# Void pinning of the copper bond boundary

**Problem.** Two copper pads of a hybrid bond have joined along a plane, which has become a grain boundary of energy $\gamma_b$ per unit area. Spherical voids of radius $r$ remain in this plane and cover the fraction $f$ of its area. Find the largest pressure against which the voids hold the boundary. For a boundary driven by the capillary pressure $2\gamma_b/R$, find the condition on $R$ under which it breaks away. Evaluate the results for voids of diameter 20 nm that cover 10 percent of the bond plane.

## Premises and conventions

The bond plane is $z=0$. The copper below the boundary is called the lower grain and the copper above it the upper grain. The boundary is driven upward, so that the lower grain grows at the expense of the upper one. The derivation rests on five premises.

**P1 (boundary).** The grain boundary is a surface of zero thickness. Its free energy $\gamma_b$ per unit area depends neither on position nor on inclination. Before the drive is applied, the boundary lies in the bond plane.

**P2 (voids).** The voids are equal spheres of radius $r$ with their centres in the plane $z=0$, and there are $n$ of them per unit area. They keep their shape, size and position while the boundary moves. Their surface has the same free energy $\gamma_s$ per unit area against either grain.

**P3 (cell).** Each void is assigned a cell, a circular cylinder with a vertical axis through the centre of the void and with cross-section $1/n$. All cells behave alike. Within a cell the boundary is a surface of revolution $z=h(s)$, where $s$ is the distance from the axis. It meets the void along one circle, and its height at the rim of the cell is free.

**P4 (drive).** Converting unit volume of upper grain into lower grain lowers the free energy by a uniform amount $P\ge 0$, the driving pressure. The source of this energy is not part of the boundary area inside the cell, which is counted separately. The void contains no copper, so its volume yields no such gain.

**P5 (motion).** The pressure is raised slowly from zero, and the boundary moves so as to lower the free energy, without thermal activation over barriers. The boundary is *pinned* while it rests on the voids in a local minimum of the free energy. It *breaks away* when no equilibrium in contact with the voids exists.

## Step 1. Geometry of a cell

Each void cuts the bond plane in a disc of area $\pi r^2$. If $b$ is the radius of the cell, P3 gives $\pi b^2=1/n$. The area fraction is therefore

$$
f=n\pi r^2=\frac{r^2}{b^2},\qquad 0<f<1. \tag{1}
$$

The position of the contact circle on the void is described by its latitude $\theta$, measured at the centre of the void from the bond plane, with $0\le\theta<\pi/2$. The radius $a$ and the height of the contact circle are

$$
a=r\cos\theta,\qquad h(a)=r\sin\theta. \tag{2}
$$

The boundary occupies the range $a\le s\le b$. Its slope angle $\varphi(s)$ is defined by $\tan\varphi=h'$, where a prime means $d/ds$ and $|\varphi|<\pi/2$. It follows that

$$
\sin\varphi=\frac{h'}{\sqrt{1+h'^2}},\qquad \frac{1}{\cos\varphi}=\sqrt{1+h'^2}. \tag{3}
$$

The slope angle at the contact circle is written $\varphi_a=\varphi(a)$. At this stage $\theta$ and $\varphi_a$ are independent. The initial state of P1 is $h=0$ with $\theta=0$.

## Step 2. The capillary driving pressure

A spherical grain of radius $R$ has the boundary energy $4\pi R^2\gamma_b$ and the volume $4\pi R^3/3$. When it shrinks, the energy released per unit of volume consumed is the ratio of the two differentials:

$$
P=\frac{d(4\pi R^2\gamma_b)}{d(4\pi R^3/3)}=\frac{8\pi R\,\gamma_b}{4\pi R^2}=\frac{2\gamma_b}{R}. \tag{4}
$$

By convention, a capillary drive on the bond boundary is specified by the radius $R$ that gives its value of $P$ in (4). A small $R$ means a strong drive. Steps 3 to 8 hold for any uniform $P$, and (4) is inserted in Step 9.

## Step 3. Free energy of a cell

Three contributions have to be considered: the void surface, the grain boundary and the drive.

*Void surface.* By P2 the void has the fixed area $4\pi r^2$, and each part of it carries the energy $\gamma_s$ whichever grain it borders. The contribution $4\pi r^2\gamma_s$ is a constant and is dropped.

*Grain boundary.* The ring between $s$ and $s+ds$ has the circumference $2\pi s$ and the slant width $\sqrt{1+h'^2}\,ds$. The boundary area in the cell is

$$
A=2\pi\int_a^b s\sqrt{1+h'^2}\,ds. \tag{5}
$$

*Drive.* The volume between the bond plane and the boundary is $2\pi\int_a^b s\,h\,ds$. This includes the part of the upper half of the void that lies at $s>a$, whose volume is

$$
2\pi\int_a^r s\sqrt{r^2-s^2}\,ds=\frac{2\pi}{3}\left(r^2-a^2\right)^{3/2}=\frac{2\pi}{3}r^3\sin^3\theta .
$$

By P4 that part yields no gain and must be subtracted. The volume of copper swept by the boundary is thus

$$
V=2\pi\int_a^b s\,h\,ds-\frac{2\pi}{3}r^3\sin^3\theta. \tag{6}
$$

The free energy of the cell is $G=\gamma_bA-PV$, or

$$
G=2\pi\int_a^b\left[\gamma_b\,s\sqrt{1+h'^2}-P\,s\,h\right]ds+\frac{2\pi}{3}Pr^3\sin^3\theta. \tag{7}
$$

It depends on the profile $h(s)$ and on the latitude $\theta$, which are tied together by (2).

## Step 4. Conditions of equilibrium

Let the height at fixed $s$ change by $\delta h(s)$ and the latitude by $\delta\theta$. By (2) the lower limit of the integral moves by

$$
\delta a=-r\sin\theta\,\delta\theta .
$$

The contact circle has to stay on the sphere. The total change of its height is $\delta h(a)+h'(a)\,\delta a$, and by (2) this must equal $r\cos\theta\,\delta\theta$. Hence

$$
\delta h(a)=r\left(\cos\theta+\tan\varphi_a\sin\theta\right)\delta\theta. \tag{8}
$$

The first-order change of (7) comes from the integrand, from the moving lower limit and from the last term. With (3) it is

$$
\begin{aligned}
\delta G={}&2\pi\int_a^b\left[\gamma_b\,s\sin\varphi\;\delta h'-P\,s\,\delta h\right]ds\\
&-2\pi\left[\frac{\gamma_b\,a}{\cos\varphi_a}-P\,a\,h(a)\right]\delta a
+2\pi Pr^3\sin^2\theta\cos\theta\,\delta\theta .
\end{aligned} \tag{9}
$$

The two terms in $P$ on the second line cancel, because

$$
2\pi P\,a\,h(a)\,\delta a=-2\pi Pr^3\sin^2\theta\cos\theta\,\delta\theta .
$$

The term in $\delta h'$ is integrated by parts:

$$
\int_a^b s\sin\varphi\;\delta h'\,ds=b\sin\varphi(b)\,\delta h(b)-a\sin\varphi_a\,\delta h(a)-\int_a^b(s\sin\varphi)'\,\delta h\,ds .
$$

Two terms now remain at the contact circle. With (8) and the expression for $\delta a$, their sum is

$$
2\pi\gamma_b\,a\,r\left[\frac{\sin\theta}{\cos\varphi_a}-\sin\varphi_a\cos\theta-\frac{\sin^2\varphi_a\sin\theta}{\cos\varphi_a}\right]\delta\theta .
$$

The first and third terms in the bracket combine to $\sin\theta\cos\varphi_a$, so the bracket equals $\sin(\theta-\varphi_a)$. The complete variation is

$$
\begin{aligned}
\delta G={}&-2\pi\int_a^b\left[\gamma_b(s\sin\varphi)'+P\,s\right]\delta h\,ds\\
&+2\pi\gamma_b\,b\sin\varphi(b)\,\delta h(b)
+2\pi\gamma_b\,a\,r\sin(\theta-\varphi_a)\,\delta\theta .
\end{aligned} \tag{10}
$$

In equilibrium $\delta G$ vanishes for every admissible variation. The interior values of $\delta h$, the rim value $\delta h(b)$ and the shift $\delta\theta$ can be chosen independently, so each of their coefficients vanishes:

$$
\gamma_b\,(s\sin\varphi)'=-P\,s, \tag{11}
$$

$$
\varphi(b)=0, \tag{12}
$$

$$
\varphi_a=\theta. \tag{13}
$$

Equation (11) is the Young–Laplace condition. The principal curvatures of a surface of revolution, counted positive for a dome that bulges upward, are $-(\sin\varphi)'$ and $-\sin\varphi/s$, and (11) states that their sum is $P/\gamma_b$. Equation (12) states that the boundary is horizontal at the rim of the cell. Equation (13) states that the boundary leaves the void along the radius of the sphere, so that it meets the void surface at a right angle.

## Step 5. Shape of the boundary

Integrate (11) from $s$ to $b$ and use (12):

$$
\gamma_b\left[0-s\sin\varphi(s)\right]=-\frac{P}{2}\left(b^2-s^2\right).
$$

The slope is therefore

$$
\sin\varphi(s)=\frac{P\,(b^2-s^2)}{2\gamma_b\,s}, \tag{14}
$$

and the height follows from (2) by a second integration:

$$
h(s)=r\sin\theta+\int_a^s\tan\varphi(u)\,du. \tag{15}
$$

For $P>0$ the right side of (14) decreases steadily with $s$ and reaches zero at the rim. Its largest value is the one at the contact circle. The profile therefore exists over the whole cell whenever this value is less than 1.

The slope is nowhere negative, so $h(s)\ge r\sin\theta$. Together with $s\ge r\cos\theta$ this gives $s^2+h^2\ge r^2$: the profile does not re-enter the void. The boundary is held back at the void and stands highest at the rim of the cell.

Equations (14) and (15) use (11) and (12) but not (13). They therefore give a profile for a contact circle held at a prescribed latitude, whether or not that latitude is the equilibrium one. This is used in Step 8.

## Step 6. The force exerted by one void

Evaluate (14) at $s=a$, insert (13) and multiply by $2\pi\gamma_b a$:

$$
P\,\pi\left(b^2-a^2\right)=2\pi a\,\gamma_b\sin\theta. \tag{16}
$$

This is the balance of vertical forces on the boundary in one cell. The left side is the pressure times the area of the boundary projected on the bond plane. The right side is the length $2\pi a$ of the contact circle times the vertical component $\gamma_b\sin\theta$ of the boundary tension. It is the force $F$ with which the void holds the boundary back. With $a=r\cos\theta$,

$$
F(\theta)=2\pi r\gamma_b\sin\theta\cos\theta=\pi r\gamma_b\sin2\theta. \tag{17}
$$

The force vanishes at the equator, where the tension is horizontal. It also tends to zero at the pole, where the contact circle shrinks to a point. Its maximum lies at $\theta=\pi/4$:

$$
F_{\max}=\pi r\gamma_b. \tag{18}
$$

There are $n=f/(\pi r^2)$ voids per unit area. The largest restraining force per unit area of the bond plane is thus

$$
P_0=nF_{\max}=\frac{f}{\pi r^2}\,\pi r\gamma_b=\frac{f\gamma_b}{r}. \tag{19}
$$

The pressure acts on the projected area $\pi(b^2-a^2)$, which is smaller than the cell area $\pi b^2$ and changes with $\theta$. The largest pressure that can be held must therefore be found from the full balance (16).

## Step 7. The largest pressure in equilibrium

By (1) and (2), $b^2-a^2=(r^2/f)(1-f\cos^2\theta)$. Introduce the dimensionless pressure

$$
p=\frac{Pr}{\gamma_b}.
$$

The balance (16) then reads $p=p_{\rm eq}(\theta)$, where

$$
p_{\rm eq}(\theta)=\frac{f\sin2\theta}{1-f\cos^2\theta}. \tag{20}
$$

Put $t=\tan\theta$, which increases from 0 to infinity as $\theta$ goes from 0 to $\pi/2$. Since $\sin2\theta=2t/(1+t^2)$ and $\cos^2\theta=1/(1+t^2)$,

$$
p_{\rm eq}=\frac{2ft}{1-f+t^2},\qquad
\frac{dp_{\rm eq}}{dt}=\frac{2f\,(1-f-t^2)}{(1-f+t^2)^2}. \tag{21}
$$

The derivative is positive for $t^2<1-f$ and negative for $t^2>1-f$. The function therefore rises from zero to a single maximum and then falls back towards zero. The maximum lies at the critical latitude $\theta_c$ given by

$$
\tan\theta_c=\sqrt{1-f}, \tag{22}
$$

and its value is

$$
p_c=\frac{2f\sqrt{1-f}}{2(1-f)}=\frac{f}{\sqrt{1-f}} .
$$

Restoring the dimensions gives the critical pressure

$$
P_c=\frac{f\gamma_b}{r\sqrt{1-f}}=\frac{P_0}{\sqrt{1-f}}. \tag{23}
$$

For $0<p<p_c$ the condition $p=p_{\rm eq}$ is the quadratic equation $p\,t^2-2ft+p(1-f)=0$. It has two positive roots,

$$
\tan\theta_{1,2}=\frac{f\mp\sqrt{f^2-p^2(1-f)}}{p}, \tag{24}
$$

where the upper sign belongs to $\theta_1$, and $\theta_1<\theta_c<\theta_2$. The roots merge at $p=p_c$, where the discriminant vanishes. For $p>p_c$ there is no real root.

## Step 8. Stability of the equilibria

By P5, pinning requires a local minimum of $G$, so it remains to classify the two roots (24). The free energy is minimised first over the profile at fixed $\theta$ and then over $\theta$.

*Fixed contact circle.* Let $h$ be the profile (15), and let $h+\eta$ be any other profile with the same contact circle, so that $\eta(a)=0$. The function $\sqrt{1+x^2}$ has the positive second derivative $(1+x^2)^{-3/2}$ and therefore lies above each of its tangents. With (3) this gives

$$
\sqrt{1+(h'+\eta')^2}\ \ge\ \sqrt{1+h'^2}+\eta'\sin\varphi .
$$

Insert this inequality in (7) and integrate by parts:

$$
G[h+\eta]-G[h]\ \ge\ 2\pi\int_a^b\left[\gamma_b\,s\sin\varphi\;\eta'-P\,s\,\eta\right]ds=0 .
$$

The integral vanishes because of (11), (12) and $\eta(a)=0$. Equality requires $\eta'=0$ throughout, and hence $\eta=0$. The profile (15) is thus the unique minimum of $G$ at the given latitude. Call this minimum value $g(\theta)$.

*Moving contact circle.* Along the family of profiles (15), the integral and the rim term of (10) vanish. What remains is

$$
\frac{dg}{d\theta}=2\pi\gamma_b\,r^2\cos\theta\,\sin(\theta-\varphi_a), \tag{25}
$$

where (14), evaluated at $s=a$, fixes the slope at the void:

$$
\sin\varphi_a=\frac{p\,(1-f\cos^2\theta)}{2f\cos\theta}. \tag{26}
$$

The right side of (26) increases with $\theta$, and at $\theta_2$ it equals $\sin\theta_2<1$. By Step 5 the profile, and with it $g(\theta)$, therefore exists from $\theta=0$ to a latitude beyond $\theta_2$.

Combining (26) with (20) gives

$$
\sin\theta-\sin\varphi_a=\frac{1-f\cos^2\theta}{2f\cos\theta}\,\left[p_{\rm eq}(\theta)-p\right]. \tag{27}
$$

The factor in front of the bracket is positive. Both $\theta$ and $\varphi_a$ lie between 0 and $\pi/2$, where the sine increases, so $\sin(\theta-\varphi_a)$ has the sign of the left side of (27). Consequently $dg/d\theta$ has the sign of $p_{\rm eq}(\theta)-p$. Three cases follow.

**Case $P<P_c$.** The function $g$ falls for $\theta<\theta_1$, rises between $\theta_1$ and $\theta_2$, and falls again beyond $\theta_2$. Every profile with a latitude near $\theta_1$ satisfies $G\ge g(\theta)\ge g(\theta_1)$, so the state at $\theta_1$ is a local minimum. The state at $\theta_2$ is unstable. As $p$ tends to zero, $\theta_1$ tends to zero, so the stable state is the one that the initially flat boundary follows when the pressure is raised. The boundary is pinned. To reach the pole, its contact circle would have to pass $\theta_2$, which costs at least the energy

$$
\Delta G=g(\theta_2)-g(\theta_1)=2\pi\gamma_b\,r^2\int_{\theta_1}^{\theta_2}\cos\theta\,\sin(\theta-\varphi_a)\,d\theta>0 \tag{28}
$$

per void.

**Case $P=P_c$.** The minimum and the maximum of $g$ merge at $\theta_c$, and the barrier (28) vanishes. This is the threshold.

**Case $P>P_c$.** Now $p_{\rm eq}(\theta)<p$ at every latitude. The conditions (11) to (13) have no common solution, and $g$ decreases with $\theta$ wherever it is defined. By P5 the boundary breaks away. Once it lies flat above the voids, a further advance leaves its area unchanged and lowers $G$ by $P\pi b^2$ per unit distance, so it continues to move.

## Step 9. The breakaway criterion

Insert the capillary drive (4) in the condition $P>P_c$:

$$
\frac{2\gamma_b}{R}>\frac{f\gamma_b}{r\sqrt{1-f}} .
$$

The boundary energy cancels, because it sets both the drive and the restraint. Under P1 to P5 the boundary breaks away if and only if

$$
\boxed{\,R<R_c=\frac{2r}{f}\sqrt{1-f}\,} \tag{29}
$$

Since $\sqrt{1-f}<1$, equations (23) and (29) give $P_c>P_0$ and $R_c<2r/f$. Two simpler statements therefore hold for every area fraction of the model. The voids hold the boundary against all pressures up to $f\gamma_b/r$, and a boundary driven by $2\gamma_b/R$ breaks away only if $R<2r/f$:

$$
\boxed{\,P\le P_0=\frac{f\gamma_b}{r}\ \Rightarrow\ \text{pinned},\qquad
\text{breakaway}\ \Rightarrow\ R<R_0=\frac{2r}{f}\,} \tag{30}
$$

Expanding the square root for small $f$ gives

$$
P_c=P_0\left[1+\frac f2+O(f^2)\right],\qquad R_c=R_0\left[1-\frac f2+O(f^2)\right]. \tag{31}
$$

Thus $P_0$ and $R_0$ are the thresholds themselves to leading order in $f$. By (22), the critical latitude tends in the same limit to $\pi/4$, the latitude of the largest single-void force.

At fixed area fraction, $P_c$ is proportional to $1/r$. The force per void grows as $r$, but the number of voids per unit area falls as $1/r^2$, so smaller voids pin more strongly. At fixed radius, $P_c$ increases with $f$. A given drive is therefore held when $f$ exceeds the value $f_c$ at which $R_c=R$. Squaring (29) gives $f_c^2=(2r/R)^2(1-f_c)$, whose positive root is

$$
f_c=\frac{2r}{R}\left(\sqrt{1+\frac{r^2}{R^2}}-\frac rR\right). \tag{32}
$$

## Step 10. Numerical illustration

The voids have a diameter of 20 nm, so their radius is $r=$ 10 nm, and the area fraction is $f=$ 0.1. For the boundary energy take the assumed value $\gamma_b=$ 0.6 J/m². The forces, pressures and energies below are proportional to this assumed parameter and are values of the model. The lengths and angles do not depend on it.

| Quantity | Equation | Value |
|---|---|---|
| Voids per unit area, $n$ | (1) | 3.18 × 10¹⁰ cm⁻² |
| Cell radius, $b$ | (1) | 31.6 nm |
| Largest force of one void, $F_{\max}$ | (18) | 1.88 × 10⁻⁸ N |
| Pressure $P_0=f\gamma_b/r$ | (19) | 6 MPa |
| Critical latitude, $\theta_c$ | (22) | 43.5° |
| Critical pressure, $P_c$ | (23) | 6.32 MPa |
| Radius $R_0=2r/f$ | (30) | 200 nm |
| Critical radius, $R_c$ | (29) | 190 nm |

The critical pressure exceeds $P_0$ by 5.4 percent, and $R_0$ exceeds $R_c$ by the same percentage. The criterion is now applied to one drive on each side of the threshold.

*A drive with $R=$ 300 nm.* Equation (4) gives $P=$ 4 MPa, which is below $P_c$. The roots (24) are $\theta_1=$ 18.7° and $\theta_2=$ 69.4°. The boundary rests at $\theta_1$, where the contact circle has a radius of 9.47 nm and lies 3.20 nm above the bond plane. By (15), the boundary rises to 5.75 nm at the rim of the cell.

Each void exerts the force (17), 1.14 × 10⁻⁸ N, which is the fraction 0.607 of its largest force. As a check, the pressure times the projected area of the boundary, the left side of (16), is 1.14 × 10⁻⁸ N. The barrier (28) is 319 eV per void. The boundary stays pinned to the voids of the bond plane.

The plot below shows the equilibrium pressure $\gamma_b\,p_{\rm eq}(\theta)/r$ from (20) and its leading-order form $P_0\sin2\theta$ against the latitude of the contact circle, for $r=$ 10 nm, $f=$ 0.1 and $\gamma_b=$ 0.6 J/m². The horizontal line of the drive $P=$ 4 MPa cuts the equilibrium curve at the stable latitude $\theta_1$ on its rising branch and at the unstable latitude $\theta_2$ on its falling branch. As the drive grows, the two intersections approach each other and merge at $\theta_c$, where the curve reaches $P_c=$ 6.32 MPa, slightly above the leading-order maximum $P_0=$ 6 MPa.

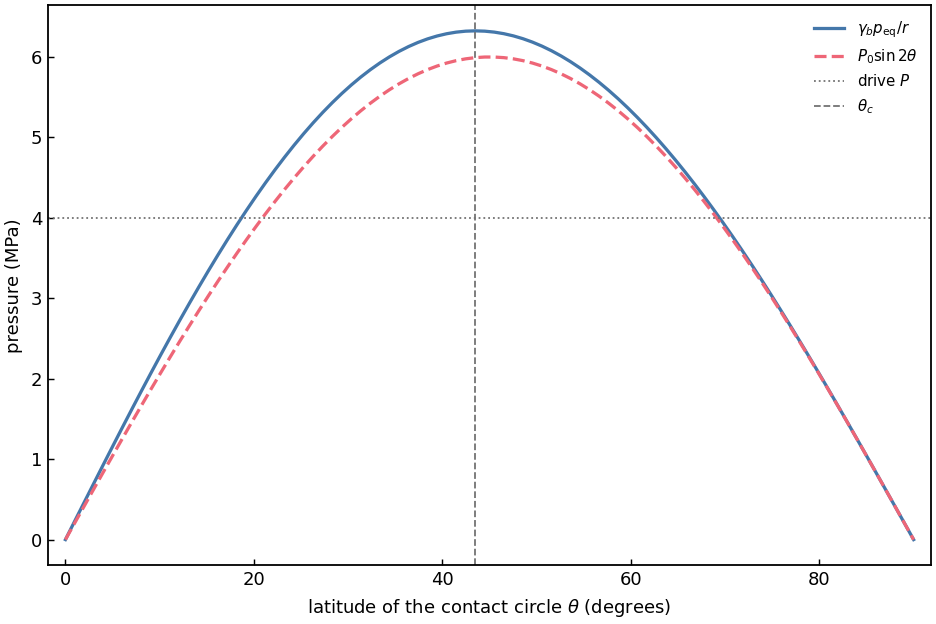

*A drive with $R=$ 100 nm.* Equation (4) gives $P=$ 12 MPa, which is above $P_c$. Equation (24) has no real root, and the boundary breaks away. By (32), voids of the same size would have to cover more than 18.1 percent of the plane to hold it.

**Answer.** Voids of diameter 20 nm that cover 10 percent of the bond plane hold the boundary of the model up to 6.32 MPa, for which the leading-order value is $f\gamma_b/r=$ 6 MPa. Breakaway requires $R<2r/f=$ 200 nm, and it occurs for $R$ below 190 nm.